The manuscript concludes that the shape of record B fixes the current at which recording began, and cites the agreement of three levels as confirmation. I don't think this follows. The curves are calculated for a very large bank of parallel fuses that share a slowly rising current equally, with Weibull-distributed burning thresholds of modulus 4.

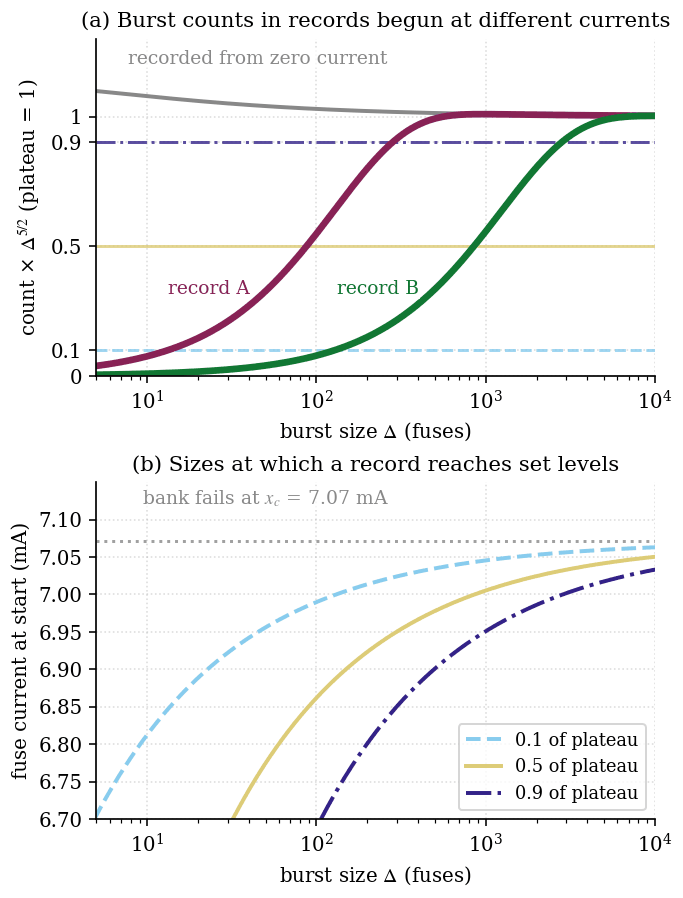

The authors' reading can be repeated. Find the size at which record B crosses the yellow line in (a), go to the same size in (b), and read the current on the yellow curve.

What the shape itself gives is a different quantity. Let $a$ be the mean number of further fuses that one burnt fuse directly burns at the starting current; the bank fails at $a=1$. Close to failure, a late record reaches the fraction $1-e^{-\Delta(1-a)^2/2}$ of its plateau. The half-level size $\Delta_{1/2}$ therefore yields

$$1-a=\sqrt{\frac{2\ln 2}{\Delta_{1/2}}}\approx 0.04$$

for record B. Turning this into milliamperes requires the threshold distribution. For Weibull thresholds of modulus $k$, $a=(x/x_c)^k$, where $x$ is the starting current per fuse. With $k=8$ and the same $x_c$, the same 0.04 means a start at 7.04 mA, only half as far below the dotted line as the authors' value.

The other two levels can't settle the matter. By the formula above, the sizes at 0.9 and 0.1 of the plateau stand in the ratio $\ln 10/\ln(1/0.9)\approx 22$, whatever the modulus. Their agreement supports the form of the cutoff, but not the current scale in (b).

I ask for one of two additions:

1. Thresholds of single fuses from the same batch, measured separately, to give $a(x)$ near failure.
2. An independently known start for record A, together with the measured $x_c$. Near failure, the distance $x_c-x$ varies as $1/\sqrt{\Delta_{1/2}}$. If A began at 6.85 mA, 0.22 mA below failure, the two yellow-line crossings in (a) give B's distance without any assumed modulus.